# Field-gradient Raman scattering of CO₂: the dropped transverse gradients

**The attempt in Section 2 of this page is wrong.** It treats the antisymmetric stretch of CO₂ on the axis of a small Ag protrusion, keeps the field gradient along that axis, and drops the two transverse gradients that $\nabla\cdot\mathbf E=0$ requires. It finds, correctly, that the mode becomes Raman active, but its amplitude is 2/3 of the correct one and its line strength 4/9. Equations labelled W belong to the attempt and must not be reused. The result to use is Eq. (15).

## 1. Premises shared by both derivations

### The model

The Ag protrusion is modelled as a sphere of radius $R$ and local relative permittivity $\varepsilon$, centred at the origin in vacuum. CO₂ is modelled as a linear, symmetric O–C–O chain on the $z$ axis, wholly outside the sphere, with its centre of mass at $z=r$. The incident and the detected light are both polarised along $z$. We use SI units and sum over repeated Cartesian indices $a,b,c$. The results hold under four premises.

1. $R$ and $r$ are small compared with the wavelengths. The field near the sphere is treated as electrostatic, and magnetic couplings are left out.
2. The molecule keeps its free geometry and its orientation. It exchanges no charge with the sphere and does not act back on it.
3. The molecule responds linearly, with real tensors that are the same at the laser and Stokes frequencies. The sphere has one permittivity at the laser frequency and one at the Stokes frequencies of both stretches.
4. The coupling is kept to first order in the size of the molecule divided by $r$. The vibrations are harmonic, and the tensors are kept to first order in the normal coordinates.

### The local field

Write the local field as $\mathbf E=E_0\mathbf f$, where $E_0$ is the incident amplitude. The solution of Laplace's equation outside a sphere in a uniform field gives, at the position $\mathbf s=(x,y,z)$,

$$\mathbf f=\hat{\mathbf z}+\beta R^3\left(\frac{3z\,\mathbf s}{s^5}-\frac{\hat{\mathbf z}}{s^3}\right),\qquad \beta=\frac{\varepsilon-1}{\varepsilon+2}.\tag{1}$$

On the axis this field points along $z$. Its value there and its slope at the molecule are

$$f(z)=1+\frac{2\beta R^3}{z^3},\qquad \left.\frac{df}{dz}\right|_r=-\frac{3\eta}{r}f(r),\qquad \eta=\frac{2\beta R^3}{r^3+2\beta R^3}.\tag{2}$$

The number $\eta$ is the share of the local field that comes from the dipole induced in the sphere. Subscripts $L$ and $S$ mark the laser and Stokes frequencies. We abbreviate the product of the two axial fields, and its slope, as

$$F(z)=f_S(z)f_L(z),\qquad G(z)=\frac{dF}{dz},\qquad G(r)=-\frac{6\bar\eta}{r}F(r),\tag{3}$$

with $\bar\eta=(\eta_L+\eta_S)/2$. Without an argument, $F$ and $G$ are taken at $z=r$.

### The scattering amplitude

Let the molecular charges $q$ sit at positions $\boldsymbol\xi$ measured from the point $z=r$ on the axis. The dipole moment is $\mu_a=\sum q\,\xi_a$, and we use the **traceless** quadrupole moment $\Theta_{ab}=\tfrac12\sum q\,(3\xi_a\xi_b-\xi^2\delta_{ab})$. The energy of the neutral molecule in the field is then

$$U=-\mu_aE_a-\tfrac13\,\Theta_{ab}\,\partial_aE_b.\tag{4}$$

The polarisability $\alpha$ and the dipole–quadrupole polarisability $A$ are defined by the induced moments

$$\mu_a=\alpha_{ab}E_b+\tfrac13A_{a,bc}\,\partial_bE_c,\qquad \Theta_{bc}=A_{a,bc}E_a.\tag{5}$$

The same $A$ appears twice because both terms derive from one cross term in the induced energy, $-\tfrac13A_{a,bc}E_a\,\partial_bE_c$. Like $\Theta$, the tensor $A$ is symmetric and traceless in its last two indices.

The sphere has a linear, scalar permittivity, so the reciprocity theorem applies. The far-field amplitude that the moments send to the detector is proportional to $\mu_af_{S,a}+\tfrac13\Theta_{bc}\,\partial_bf_{S,c}$. Here $\mathbf f_S$ is the local field of a unit wave sent back from the detector, and it enters without complex conjugation. Inserting Eq. (5) with $\mathbf E=E_0\mathbf f_L$ and dividing by $E_0$ gives

$$T=\alpha_{ab}f_{S,a}f_{L,b}+\tfrac13A_{a,bc}\left(f_{S,a}\,\partial_bf_{L,c}+f_{L,a}\,\partial_bf_{S,c}\right).\tag{6}$$

The first term in the bracket is a dipole driven by the gradient of the laser field. The second is a quadrupole that is driven by the laser field and radiates through the gradient of $\mathbf f_S$.

The Raman amplitude of a mode with mass-weighted coordinate $Q_n$ and angular frequency $\omega_n$ is $T_n=\partial T/\partial Q_n$ at equilibrium. Since $|\langle1|Q_n|0\rangle|^2=\hbar/2\omega_n$, we define the strength of the Stokes line from the ground state as $S_n=\hbar|T_n|^2/2\omega_n$. This definition leaves out the incident intensity and the fourth power of the scattered frequency.

### Parity

Inversion through the centre of the molecule leaves $\alpha$ unchanged and reverses $A$, which has three indices. It leaves the symmetric stretch $Q_g$ unchanged and reverses the antisymmetric stretch $Q_u$. Hence $\partial\alpha/\partial Q_u=0$ and $\partial A/\partial Q_g=0$. The dipole moment is odd like $A$, so in a uniform field infrared absorption is allowed for the $u$ mode and forbidden for the $g$ mode. In such a field the bracket in Eq. (6) vanishes, and Raman scattering is allowed for $g$ and forbidden for $u$. This is the rule of mutual exclusion.

A prime on $\alpha$ will mean $\partial/\partial Q_g$, and a prime on $A$ will mean $\partial/\partial Q_u$. Because both fields point along $z$ at the molecule,

$$T_g=\alpha'_{zz}F,\qquad T_u=\tfrac13A'_{z,bc}\left(f_S\,\partial_bf_{L,c}+f_L\,\partial_bf_{S,c}\right).\tag{7}$$

The quantity we want is the amplitude of the antisymmetric stretch relative to that of the symmetric stretch:

$$\rho=\frac{T_u}{T_g},\qquad \frac{S_u}{S_g}=\frac{\omega_g}{\omega_u}\,|\rho|^2.\tag{8}$$

## 2. The attempt (wrong)

The wrong argument runs as follows. All three atoms lie on the axis. There the field has no $x$ or $y$ component, and Eq. (2) gives it as a function of $z$ alone. The problem is therefore taken to be one-dimensional, and the gradient is written as

$$\partial_bf_c=\frac{df}{dz}\,\mathrm{diag}(0,\,0,\,1)\qquad\text{(wrong)}.\tag{W1}$$

The sum over $b$ and $c$ in Eq. (6) now has a single term, $b=c=z$. The two gradient terms combine by the product rule into the slope of $F$:

$$T^{\mathrm W}=\alpha_{zz}F+\tfrac13A_{z,zz}\,G\qquad\text{(wrong)}.\tag{W2}$$

Differentiating along the two normal coordinates and using Eq. (3) gives

$$\rho^{\mathrm W}=-\frac{2\bar\eta\,A'_{z,zz}}{\alpha'_{zz}\,r}\qquad\text{(wrong)}.\tag{W3}$$

This expression is dimensionless, since $A/\alpha$ is a length. It activates the $u$ mode, and it vanishes when the sphere is removed. Any number in place of the 2 would pass these three checks, so they do not test the coefficient.

## 3. The symptom: the answer depends on the origin

To test the coefficient, apply Eq. (W2) to a scatterer whose amplitude is known without a multipole expansion. Take a single point of axial polarisability $\chi$ at $z_0=r+d$. It carries the dipole $p=\chi E_0f_L(z_0)$, which radiates with the weight $f_S(z_0)$. Its amplitude is therefore

$$T=\chi F(r+d)=\chi F+\chi d\,G+O(d^2).\tag{9}$$

Now describe the same point by its moments about $z=r$. Represent the dipole by charges $\pm q$ at $\xi_z=d\pm h/2$, with $p=qh$. Then

$$\Theta_{zz}=q\left[(d+h/2)^2-(d-h/2)^2\right]=2dp.$$

Comparison with Eq. (5) gives $\alpha_{zz}=\chi$ and $A_{z,zz}=2\chi d$, and the attempt predicts

$$T^{\mathrm W}=\chi F+\tfrac23\,\chi d\,G.\tag{10}$$

Equations (9) and (10) disagree at first order in $d$, which is the order the expansion is meant to keep. Higher multipoles enter at order $d^2$ and cannot repair the difference.

The disagreement becomes a contradiction if we hold the scatterer fixed at $z_0$ and move the expansion point $r=z_0-d$. Expanding Eq. (10) about $z_0$ gives

$$T^{\mathrm W}=\chi F(z_0)-\tfrac13\,\chi d\,G(z_0)+O(d^2).$$

The sphere, the light and the scatterer are unchanged, yet the predicted amplitude varies linearly with our choice of origin. **This origin dependence gives the attempt away.**

The same test locates the fault. The induced dipole of the point is $\chi E_z+\chi d\,\partial_zE_z$ to first order, whereas Eq. (5) with (W1) gives $\chi E_z+\tfrac23\chi d\,\partial_zE_z$. The error is thus present before reciprocity is used, in the contraction of $A$ with the gradient.

## 4. The faulty line

The faulty line is **(W1)**. The transverse components of the field vanish on the axis, but their transverse derivatives do not. Equation (1) gives $f_x=3\beta R^3xz/s^5$, so on the axis

$$\partial_xf_x=\partial_yf_y=\frac{3\beta R^3}{z^4},\qquad \partial_zf_z=-\frac{6\beta R^3}{z^4}.$$

The three derivatives sum to zero, as Gauss's law demands of a field whose sources lie elsewhere. The matrix in (W1) has the trace $df/dz$. It describes a charge density $\varepsilon_0E_0\,df/dz$ at the molecule, which is absent from the model.

The transverse terms follow from Gauss's law for any axially symmetric field that is free of sources at the molecule. Surround a piece of the axis with a thin cylinder of radius $w$ and height $h$. The net outward flux through its ends is $\pi w^2h\,df/dz$, and that through its wall is $2\pi wh\,f_\perp$, where $f_\perp$ is the radial component. The two must cancel, so $f_\perp=-\tfrac12w\,df/dz$. With no curl the off-diagonal derivatives vanish on the axis, and (W1) must be replaced by

$$\partial_bf_c=\frac{df}{dz}\,\mathrm{diag}\left(-\tfrac12,\,-\tfrac12,\,1\right).\tag{11}$$

These terms matter even when every charge lies on the axis, because Eq. (4) has already used $\nabla\cdot\mathbf E=0$. The second-order term in the Taylor expansion of the electrostatic energy is

$$-\tfrac12\sum q\,\xi_a\xi_b\,\partial_aE_b=-\tfrac13\Theta_{ab}\,\partial_aE_b-\tfrac16\left(\sum q\,\xi^2\right)\nabla\cdot\mathbf E,\tag{12}$$

and Eq. (4) omits the last term. For charges on the axis, $\sum q\,\xi^2=\Theta_{zz}$. With the gradient (W1) the omitted term would be $-\tfrac16\Theta_{zz}\,\partial_zE_z$, half as large as the term retained. The attempt sets the divergence to zero in Eq. (4) and then inserts a gradient whose divergence is not zero.

## 5. The mended derivation

Both stretches keep the molecule axially symmetric. The matrix $A_{z,bc}$ is therefore diagonal in $b$ and $c$, with equal $xx$ and $yy$ entries. Its trace vanishes, which fixes those entries:

$$A_{z,bc}=A_{z,zz}\,\mathrm{diag}\left(-\tfrac12,\,-\tfrac12,\,1\right).\tag{13}$$

Contracting Eq. (13) with Eq. (11) gives three terms of the same sign:

$$A_{z,bc}\,\partial_bf_c=\left(\tfrac14+\tfrac14+1\right)A_{z,zz}\frac{df}{dz}=\tfrac32A_{z,zz}\frac{df}{dz}.$$

The attempt kept the 1 and lost the two quarters. The factor 3/2 applies to the laser term and the Stokes term alike, so Eq. (6) becomes

$$T=\alpha_{zz}F+\tfrac12A_{z,zz}\,G.\tag{14}$$

For the test point, $A_{z,zz}=2\chi d$ now gives $T=\chi F+\chi d\,G$, in agreement with Eq. (9). The first-order dependence on the origin has gone.

Differentiating Eq. (14) along $Q_u$ gives $T_u=\tfrac12A'_{z,zz}G$. With Eqs. (3) and (7), the mended result is

$$\boxed{\;\rho=-\frac{3\bar\eta\,A'_{z,zz}}{\alpha'_{zz}\,r}\;}\tag{15}$$

When the dipole field of the sphere dominates at both frequencies, $|2\beta|R^3\gg r^3$, the factor $\bar\eta$ tends to 1 and $|\rho|$ tends to $3|A'_{z,zz}/\alpha'_{zz}|/r$. The sign of $\rho$ depends on the directions chosen for $Q_g$ and $Q_u$ and drops out of the line strengths.

For $A'_{z,zz}\ne0$ and $G\ne0$, the infrared-allowed antisymmetric stretch has a Raman line. Mutual exclusion thus breaks down although the molecule keeps its centre of inversion. The gradient term couples through the odd tensor $A$, and an odd tensor can have a derivative along an odd coordinate.

A second route confirms the coefficient. Because $\partial_bf_b=0$, adding $t\,\delta_{bc}$ to $A_{z,bc}$ leaves Eq. (6) unchanged for any $t$. The choice $t=A_{z,zz}/2$ removes the $xx$ and $yy$ entries and turns the $zz$ entry into $\tfrac32A_{z,zz}$. The transverse gradients then multiply zeros, and $\tfrac13\cdot\tfrac32=\tfrac12$ reproduces Eq. (14). With (W1), the same addition would change the amplitude by $tG/3$, so adding a trace to $A$ is another way to detect the slip in your own calculation.

## 6. The size of the error

### The factor

Dividing (W3) by Eq. (15) gives

$$\frac{\rho^{\mathrm W}}{\rho}=\frac23,\qquad \frac{S_u^{\mathrm W}}{S_u}=\frac49.$$

The amplitude is too small by 33.3 % and the line strength by 55.6 %. These factors contain no property of the sphere or the molecule. The symmetric stretch has no gradient term at this order, so the error does not cancel when one line is normalised to the other.

### A model molecule

To obtain the line strengths themselves, we need $A'_{z,zz}/\alpha'_{zz}$. Join the atoms by two equal springs of stiffness $k$ and rest length $\ell$, and let $M=m_{\mathrm C}+2m_{\mathrm O}$. List the axial displacements in the order near O, C, far O, as seen from the sphere. The two mass-normalised stretches are

$$\frac{Q_g}{\sqrt{2m_{\mathrm O}}}\,(-1,\,0,\,1),\qquad NQ_u\left(1,\,-\frac{2m_{\mathrm O}}{m_{\mathrm C}},\,1\right),\qquad N=\sqrt{\frac{m_{\mathrm C}}{2m_{\mathrm O}M}}.\tag{16}$$

Newton's equations give $\omega_g^2=k/m_{\mathrm O}$ and $\omega_u^2=kM/(m_{\mathrm O}m_{\mathrm C})$. The frequency ratio in Eq. (8) is therefore $\omega_g/\omega_u=\sqrt{m_{\mathrm C}/M}$.

Give each bond an axial point polarisability $\chi_0+\chi_1\Delta\ell$ at its midpoint, where $\Delta\ell$ is its extension, and let the two points respond independently. Label the far bond $+$ and the near bond $-$. Their midpoints $\zeta_\pm$, measured from $z=r$, are $\pm\ell/2$ at equilibrium. Each bond is a copy of the test point of Section 3, so

$$\alpha_{zz}=\chi_++\chi_-,\qquad A_{z,zz}=2\,(\zeta_+\chi_++\zeta_-\chi_-).\tag{17}$$

Along $Q_g$ both bonds lengthen by $Q_g/\sqrt{2m_{\mathrm O}}$, and each midpoint moves outward by half that amount. Along $Q_u$ the extensions are $\pm NMQ_u/m_{\mathrm C}$, and both midpoints move by $-N(2m_{\mathrm O}-m_{\mathrm C})Q_u/2m_{\mathrm C}$. Differentiating Eq. (17) gives

$$\alpha'_{zz}=\chi_1\sqrt{\frac{2}{m_{\mathrm O}}},\qquad A'_{z,zz}=\sqrt{\frac{2}{m_{\mathrm O}m_{\mathrm C}M}}\,\left[\chi_1M\ell-\chi_0(2m_{\mathrm O}-m_{\mathrm C})\right].\tag{18}$$

With the length $D=\chi_0/\chi_1$, their ratio is

$$\Lambda=\frac{A'_{z,zz}}{\alpha'_{zz}}=\frac{M\ell-D\,(2m_{\mathrm O}-m_{\mathrm C})}{\sqrt{m_{\mathrm C}M}}.\tag{19}$$

### Numbers for CO₂ at the protrusion

The masses are 12 amu for C and 16 amu for O. For the molecule we assume a bond length $\ell$ of 0.12 nm and a length $D$ of 0.08 nm. For the protrusion we assume a radius of 0.5 nm and a real permittivity of −4 at the laser and Stokes frequencies, so that $\bar\eta=\eta$. The numbers below rest on these assumed parameters and belong to the model, not to real Ag or CO₂.

Equation (19) gives a length $\Lambda$ of 0.160 nm, and $\omega_g/\omega_u$ is 0.522. With the molecule centred 0.9 nm from the centre of the sphere, the field factor $f$ is 1.86 and $\eta$ is 0.462. The two derivations then give:

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| Relative amplitude $\rho$ | −0.164 | −0.246 |
| Relative line strength $S_u/S_g$ | 0.0141 | 0.0317 |

### The slip compared with the truncation error

The two-bond model can also be evaluated without the gradient expansion, which separates the slip from the error of stopping at first order. Summing the unexpanded form of Eq. (9) over the bonds gives $T=\chi_+F(r+\zeta_+)+\chi_-F(r+\zeta_-)$. Its derivatives along the two coordinates of Eq. (16) have the ratio

$$\rho_{\mathrm{full}}=\frac{M(F_+-F_-)-\tfrac12D\,(2m_{\mathrm O}-m_{\mathrm C})(G_++G_-)}{\sqrt{m_{\mathrm C}M}\,\left[F_++F_-+\tfrac12D\,(G_+-G_-)\right]},\tag{20}$$

where $F_\pm$ and $G_\pm$ are taken at $z=r\pm\ell/2$. For $\ell,D\ll r$ this reduces to $\Lambda G/2F$, which is Eq. (15). The table gives the deviations $\rho^{\mathrm W}/\rho_{\mathrm{full}}-1$ and $\rho/\rho_{\mathrm{full}}-1$.

| $r$ (nm) | $\rho_{\mathrm{full}}$ | $\rho^{\mathrm W}$ (wrong) | Deviation (%) | $\rho$ (mended) | Deviation (%) |
|---|---|---|---|---|---|
| 0.9 | −0.229 | −0.164 | -28.2 | −0.246 | 7.6 |
| 1.2 | −0.104 | −0.0709 | -31.9 | −0.106 | 2.1 |
| 1.5 | −0.0497 | −0.0334 | -32.9 | −0.0500 | 0.7 |

The mended amplitude is closer to the unexpanded one at all three distances, and its deviation shrinks as the molecule moves away. The deviation of the attempt grows towards $-1/3$, so a weaker gradient does not remove it.

The plot below follows both deviations continuously in $r$, with $R$ fixed at 0.5 nm, $\varepsilon$ at −4, $\ell$ at 0.12 nm and $D$ at 0.08 nm. The mended curve shows the truncation error alone and falls towards zero, while the curve of the attempt levels off at $-1/3$. Close to the sphere the positive truncation error hides part of the slip.

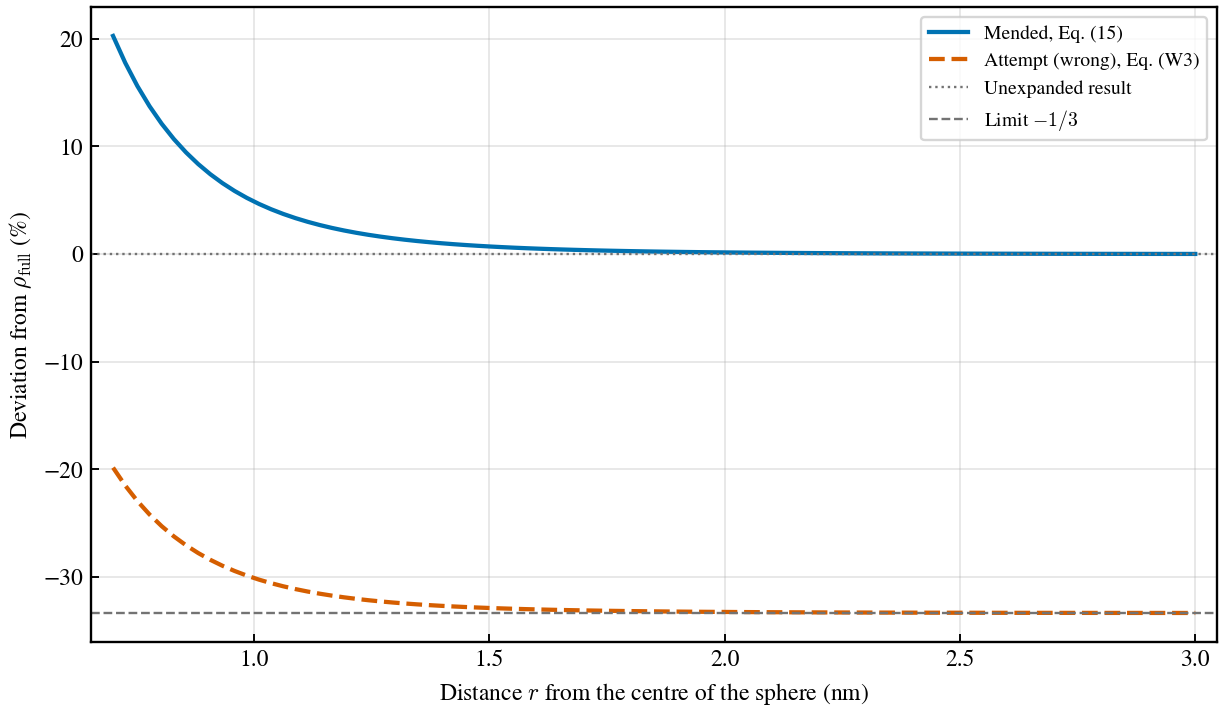

### What the slip does to a fit

Suppose a spectrum has the mended ratio $S_u/S_g$ of 0.0317 and is analysed with (W3). If the distance is known, the fit returns a value of $\Lambda$ that is 3/2 of the true one: 0.240 nm in place of 0.160 nm.

If $\Lambda$ is known, the fit returns the distance $r_{\mathrm{fit}}$ that solves

$$\frac{2\,\eta(r_{\mathrm{fit}})}{r_{\mathrm{fit}}}=\frac{3\,\eta(r)}{r}.$$

For the positive $\beta$ of this model, $\eta/r$ falls monotonically with distance, so the solution is unique and smaller than $r$. It is 0.762 nm in place of 0.9 nm. The attempt therefore puts the centre of the molecule 0.262 nm above the surface of the sphere, when the model has it at 0.400 nm.